\section*{Scale length of single-gate and double-gate ultrathin oxide transistors: limits and crossovers}

\paragraph{Which potential decays.}
A channel of thickness $t_s$ and relative permittivity $\epsilon_s$ lies on a gate oxide of thickness $t_{\mathrm{ox}}$ and relative permittivity $\epsilon_{\mathrm{ox}}$. Both layers are homogeneous and isotropic, and the device is uniform along its width. The gate is an equipotential that extends from the source at $x=0$ to the drain at $x=L_g$. The channel is taken to hold no mobile carriers, and any fixed charge is uniform along $x$. Let $\phi$ be the potential minus that of an infinitely long device with the same gate voltage. Fixed charge and gate voltage cancel in this difference, so $\phi$ obeys Laplace's equation in each layer and vanishes on the gate. With $y$ normal to the layers, $\phi$ and $\epsilon\,\partial\phi/\partial y$ are continuous at the interface.

\paragraph{Why one equation covers both geometries.}
For a single gate, put $y=0$ at the free surface and impose zero normal field there as a premise. For a symmetric double gate, put $y=0$ at the midplane, where the even modes have zero normal field by symmetry. Both problems then have the interface at $y=d$ and the gate at $y=d+t$, with
\begin{equation}
t=t_{\mathrm{ox}},\qquad
d=\begin{cases} t_s & \text{single gate},\\ t_s/2 & \text{double gate},\end{cases}
\qquad r=\frac{\epsilon_{\mathrm{ox}}}{\epsilon_s}.
\end{equation}
A mode $\phi=e^{-kx}Y(y)$ has $Y=\cos ky$ in the channel and $Y=A\sin k(d+t-y)$ in the oxide. The interface conditions read $\cos kd=A\sin kt$ and $\sin kd=rA\cos kt$. Eliminating $A$ gives
\begin{equation}
\sin kd\,\sin kt=r\cos kd\,\cos kt .
\label{eq:modes}
\end{equation}
The equation for $Y$ is a Sturm--Liouville problem with positive weight $\epsilon(y)$ and $Y=0$ at the gate, so its eigenvalues $k^2$ are real and positive and its modes are complete.

\paragraph{Which root is meant.}
On $0<k<\pi/[2\max(d,t)]$ the product $\tan kd\,\tan kt$ rises monotonically from zero to infinity. This interval therefore holds one root $k_0$, the smallest. The slowest mode decays as $e^{-x/L_0}$, where $L_0=1/k_0$ obeys
\begin{equation}
\tan u\,\tan v=r,\qquad u=\frac{d}{L_0},\quad v=\frac{t}{L_0},\qquad 0<u,v<\frac{\pi}{2}.
\label{eq:main}
\end{equation}
The odd modes of the double gate have $Y=\sin ky$ in the channel, which leads to $\tan kt=-r\tan kd$. Both tangents are positive on the interval above, so every odd mode decays faster.

\paragraph{What dimensional analysis fixes.}
Three lengths and two permittivities form three independent dimensionless groups, so
\begin{equation}
L_0=t\,f(a,r),\qquad a=\frac{d}{t}.
\end{equation}
Shrinking both thicknesses by one factor shrinks $L_0$ by that factor. Equation~\eqref{eq:main} is also symmetric under $d\leftrightarrow t$ at fixed $r$, whence $f(a,r)=a\,f(1/a,r)$. The small and large regimes of the four physical parameters thus reduce to small $a$, small $r$ and large $r$.

\paragraph{Small $r$: the square-root length.}
Inserting $\tan u=u(1+u^2/3+\dots)$ and its counterpart for $v$ in Eq.~\eqref{eq:main} gives $L_0^2=(dt/r)[1+(d^2+t^2)/(3L_0^2)+\dots]$. One iteration yields
\begin{equation}
L_0^2=\lambda^2+\frac{d^2+t^2}{3}+O(r),\qquad
\lambda=\sqrt{\frac{\epsilon_s}{\epsilon_{\mathrm{ox}}}\,d\,t}.
\label{eq:smallr}
\end{equation}
The leading term describes a potential that is uniform across the channel and linear across the oxide. The expansion needs both $u^2\simeq ra$ and $v^2\simeq r/a$ to be small, that is $r\ll\min(a,1/a)$. Thinning the channel at fixed $r$ and $t$ eventually violates this condition.

\paragraph{Small $a$: thin channel or thick oxide.}
Equation~\eqref{eq:main} can be rewritten as
\begin{equation}
v+\arctan\frac{\tan u}{r}=\frac{\pi}{2}.
\label{eq:phase}
\end{equation}
For $u\ll\min(1,r)$ the arctangent equals $u/r+(r^2-1)u^3/(3r^3)+\dots$. Multiplying by $2L_0/\pi$ and putting $L_0\simeq2t/\pi$ in the cubic term gives, for $a\ll\min(1,r)$,
\begin{equation}
L_0=\frac{2}{\pi}\left[t+\frac{d}{r}+\frac{\pi^2(r^2-1)}{12r^3}\,\frac{d^3}{t^2}+O\!\left(\frac{d^4}{t^3}\right)\right].
\label{eq:thin}
\end{equation}
As $d\to0$ the mode becomes a quarter wave across the oxide, and $L_0$ tends to $2t/\pi$ while $\lambda$ tends to zero. To first order the channel adds a thickness $d\,\epsilon_s/\epsilon_{\mathrm{ox}}$ to the oxide, and there is no term in $d^2$.

\paragraph{Large $a$: thin oxide or thick channel.}
Exchanging $d$ and $t$ in Eq.~\eqref{eq:thin} gives, for $1/a\ll\min(1,r)$,
\begin{equation}
L_0=\frac{2}{\pi}\left[d+\frac{t}{r}+\frac{\pi^2(r^2-1)}{12r^3}\,\frac{t^3}{d^2}+O\!\left(\frac{t^4}{d^3}\right)\right].
\label{eq:thick}
\end{equation}
The quarter wave now lies in the channel. To first order the oxide enters through $t/r$, and hence through its capacitance per area $C_{\mathrm{ox}}=\epsilon_0\epsilon_{\mathrm{ox}}/t$.

\paragraph{Nearly equal permittivities.}
The product formulas turn Eq.~\eqref{eq:main} into $(1+r)\cos(u+v)=(1-r)\cos(u-v)$. At $r=1$ this gives $u+v=\pi/2$. Using that solution on the right side gives the first correction:
\begin{equation}
L_0=\frac{2(d+t)}{\pi}\left[1-\frac{r-1}{\pi}\sin\frac{\pi d}{d+t}+O\big((r-1)^2\big)\right].
\end{equation}

\paragraph{Large $r$: saturation.}
Let $M$ be the larger and $m$ the smaller of $d$ and $t$. As $r\to\infty$, $M/L_0$ approaches $\pi/2$. For $m<M$, Eq.~\eqref{eq:phase} or its mirror image gives $M/L_0\simeq\pi/2-r^{-1}\tan(\pi m/2M)$, so
\begin{equation}
L_0=\frac{2M}{\pi}\left[1+\frac{2}{\pi r}\tan\frac{\pi m}{2M}+O(r^{-2})\right].
\label{eq:larger}
\end{equation}
For $d=t$ the solution is instead $L_0=t/\arctan\sqrt r$, which approaches its limit as $r^{-1/2}$. To join the two cases, put $\eta=1-m/M$ and $M/L_0=\pi/2-\beta$, with $\eta$ and $\beta$ small. Equation~\eqref{eq:main} becomes $\beta(\beta+\pi\eta/2)\simeq1/r$, and
\begin{equation}
L_0\simeq\frac{2M}{\pi}\left(1+\frac{2\beta}{\pi}\right),\qquad
\beta\simeq\sqrt{\left(\frac{\pi\eta}{4}\right)^2+\frac1r}-\frac{\pi\eta}{4}.
\end{equation}
The correction changes from $r^{-1/2}$ to $r^{-1}$ as $\eta$ grows past $4/(\pi\sqrt r)$.

\paragraph{Where the regimes meet.}
The small and large limits have produced three lengths: $\lambda$, $\ell_t=2t/\pi$ and $\ell_d=2d/\pi$. Each is a lower bound on $L_0$, the first because $\tan u\tan v>uv$ and the others because $u,v<\pi/2$. An upper bound follows from the partial-fraction series of the tangent and $\sum_{n\,\mathrm{odd}}8/(n\pi)^2=1$, with $n$ positive:
\begin{equation}
\tan u=\sum_{n\ \mathrm{odd}}\frac{8u}{n^2\pi^2-4u^2}<\frac{u}{1-4u^2/\pi^2}.
\end{equation}
Applied to both tangents, this gives $(1-\ell_d^2/L_0^2)(1-\ell_t^2/L_0^2)<\lambda^2/L_0^2$. Dropping the positive term $\ell_d^2\ell_t^2/L_0^4$ leaves
\begin{equation}
\max(\lambda,\ell_t,\ell_d)<L_0<\sqrt{\lambda^2+\ell_t^2+\ell_d^2}.
\label{eq:bounds}
\end{equation}
The largest of the three lengths therefore fixes $L_0$ within a factor $\sqrt3$. Define a crossover as the place where the largest one changes:
\begin{equation}
\max(\lambda,\ell_t,\ell_d)=
\begin{cases}
\ell_t, & a<\min(1,\,4r/\pi^2),\\
\lambda, & 4r/\pi^2<a<\pi^2/(4r),\\
\ell_d, & a>\max(1,\,\pi^2/(4r)).
\end{cases}
\label{eq:map}
\end{equation}
The square-root window closes at $r=\pi^2/4$, $a=1$, where the three lengths coincide and $L_0=1.56\,\ell_t$. For larger $r$ a single crossover remains, at $d=t$.

How closely does $L_0$ follow the largest of the three lengths? The figure shows the root of Eq.~\eqref{eq:main} and its three lower bounds, in units of $t$, against $a$ at $r=0.1$, a value small enough to open a wide square-root window. As $a$ grows, $L_0$ follows first $\ell_t$, then $\lambda$ and finally $\ell_d$, and it exceeds the largest of them by the greatest factor at the crossovers $a=0.041$ and $a=25$.

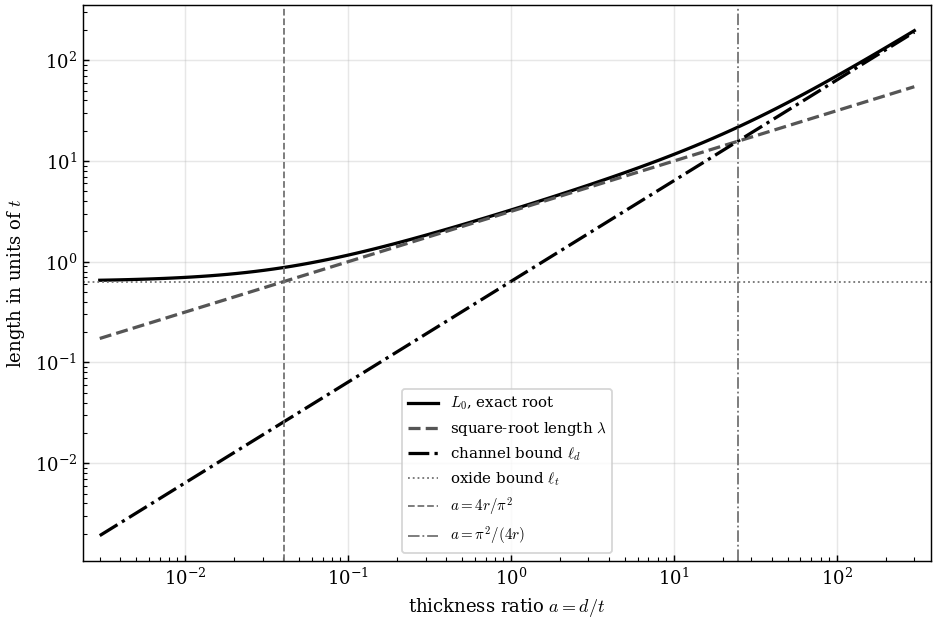

In the limit $a\to0$ at fixed $r/a$, Eq.~\eqref{eq:main} reduces to $v\tan v=r/a$. The crossover between $\lambda$ and $\ell_t$ is then governed by $r/a=\epsilon_{\mathrm{ox}}t/(\epsilon_s d)$, the ratio of the displacement fluxes that a uniform field along $x$ drives through oxide and channel. At $r/a=\pi^2/4$ this equation gives $L_0=1.38\,\ell_t$.

\paragraph{Which exponents hold between the limits.}
Define $g(u)=d\ln\tan u/d\ln u=2u/\sin2u$, which rises from $1$ to infinity on $0<u<\pi/2$. The logarithmic differential of Eq.~\eqref{eq:main} gives
\begin{equation}
\delta\ln L_0=S_d\,\delta\ln d+S_t\,\delta\ln t+S_r\,\delta\ln r,\qquad
(S_d,S_t,S_r)=\frac{\big(g(u),\,g(v),\,-1\big)}{g(u)+g(v)}.
\label{eq:exponents}
\end{equation}
Thus $S_d+S_t=1$, as dimensional analysis requires, and the larger of $d$ and $t$ has the larger exponent. Also $-1/2<S_r<0$: raising $\epsilon_{\mathrm{ox}}$ shortens $L_0$, but more slowly than $\epsilon_{\mathrm{ox}}^{-1/2}$.

\paragraph{What the second gate gains.}
The second gate halves $d$, so the ratio $G$ of the single-gate to the double-gate length has $\ln G=\int S_d\,d\ln d$, taken from $t_s/2$ to $t_s$. Since $0<S_d<1$, it follows that $1<G<2$. For $t_s\le t$ one has $S_d<1/2$ inside the range, and hence $G<\sqrt2$. Equations~\eqref{eq:thin}, \eqref{eq:smallr} and~\eqref{eq:thick} give the limits with their first corrections:
\begin{equation}
G\simeq\begin{cases}
1+\dfrac{t_s}{2rt}, & \text{thin channel},\\[2ex]
\sqrt2\left[1+\dfrac{r\,(t_s^2-2t^2)}{12\,t_s t}\right], & \text{small } r,\\[2ex]
2\left[1-\dfrac{t}{r t_s}\right], & \text{thin oxide}.
\end{cases}
\end{equation}

\paragraph{Why equal capacitance does not mean equal length.}
Hold $C_{\mathrm{ox}}$ and the channel fixed, so that $t_e=t/r$ is constant and $t$ grows in proportion to $\epsilon_{\mathrm{ox}}$. Along this path the exponent of $L_0$ is $S_t+S_r=[g(v)-1]/[g(u)+g(v)]>0$. Of two oxides with equal capacitance, the thicker one therefore gives the longer $L_0$. Equation~\eqref{eq:main} reads $u\tan u\,(\tan v)/v=d/t_e$, and expanding $(\tan v)/v\simeq1+v^2/3$ gives
\begin{equation}
L_0=L_c\left[1+\frac{t^2}{3L_c^2\,[1+g(u_c)]}+O(t^4)\right],\qquad
u_c\tan u_c=\frac{d}{t_e},\quad L_c=\frac{d}{u_c}.
\label{eq:cap}
\end{equation}
The length $L_c$ is the lower limit of $L_0$ at that capacitance.

\paragraph{Numbers for a back-gated film.}
Take 1.5~nm of In$_2$O$_3$ on 5~nm of HfO$_2$, represented by two layers with the assumed permittivities $\epsilon_s=9$ and $\epsilon_{\mathrm{ox}}=20$. The results below belong to this model and are not properties of the materials. The back-gated stack has $a=0.300$ and $r=2.22$. The double-gate column adds an identical oxide and gate on top.

\begin{center}
\begin{tabular}{lcc}
\hline
Length (nm) & Single gate & Double gate\\
\hline
$L_0$, root of Eq.~\eqref{eq:main} & 3.633 & 3.401\\
Square-root length $\lambda$ & 1.837 & 1.299\\
Oxide bound $\ell_t$ & 3.183 & 3.183\\
Channel bound $\ell_d$ & 0.955 & 0.477\\
Upper bound, Eq.~\eqref{eq:bounds} & 3.797 & 3.471\\
Eq.~\eqref{eq:thin} to first order & 3.613 & 3.398\\
Eq.~\eqref{eq:thin} to third order & 3.638 & 3.401\\
Eq.~\eqref{eq:larger} & 3.648 & 3.402\\
\hline
\end{tabular}
\end{center}

Since $a$ lies below both $1$ and $4r/\pi^2=0.901$, Eq.~\eqref{eq:map} places the back-gated stack in the regime of $\ell_t$. The first-order form of Eq.~\eqref{eq:thin} falls short of $L_0$ by 0.56\%, whereas $\lambda$ falls short by 49\%. With this oxide, $\lambda$ would be the largest of the three lengths for channels between 4.50 and 5.55~nm thick. With this channel, the window spans oxide thicknesses from 1.35 to 1.67~nm.

The exponents of Eq.~\eqref{eq:exponents} are $S_t=0.866$, $S_d=0.134$ and $S_r=-0.119$, so the oxide thickness has the strongest influence. Halving it gives $L_0=2.09$~nm, while doubling $\epsilon_{\mathrm{ox}}$ gives 3.41~nm. The second gate gains a factor $G=1.07$. At fixed oxide thickness, no change of channel thickness or permittivities can lower $L_0$ by more than 12\%, because $L_0>\ell_t$. At fixed capacitance, Eq.~\eqref{eq:cap} sets the limit $L_c=2.04$~nm.

\paragraph{From scale length to gate length.}
For the back-gated model the second root of Eq.~\eqref{eq:modes} gives the decay length $L_1=1.28$~nm. The ratio of the second mode to the first therefore falls by a factor $e$ over $(1/L_1-1/L_0)^{-1}=1.98$~nm. In a finite channel, the part of the slowest mode that is driven by the drain and vanishes at the source varies as $\sinh(x/L_0)/\sinh(L_g/L_0)$. At midchannel this equals $1/[2\cosh(L_g/2L_0)]$, and requiring it to be at most $q<1/2$ gives
\begin{equation}
L_g\ge2L_0\operatorname{arcosh}\frac{1}{2q}.
\end{equation}
For the choice $q=0.01$ the condition is $L_g\ge9.21\,L_0$, which in the model is 33.5~nm with the back gate alone and 31.3~nm with two gates.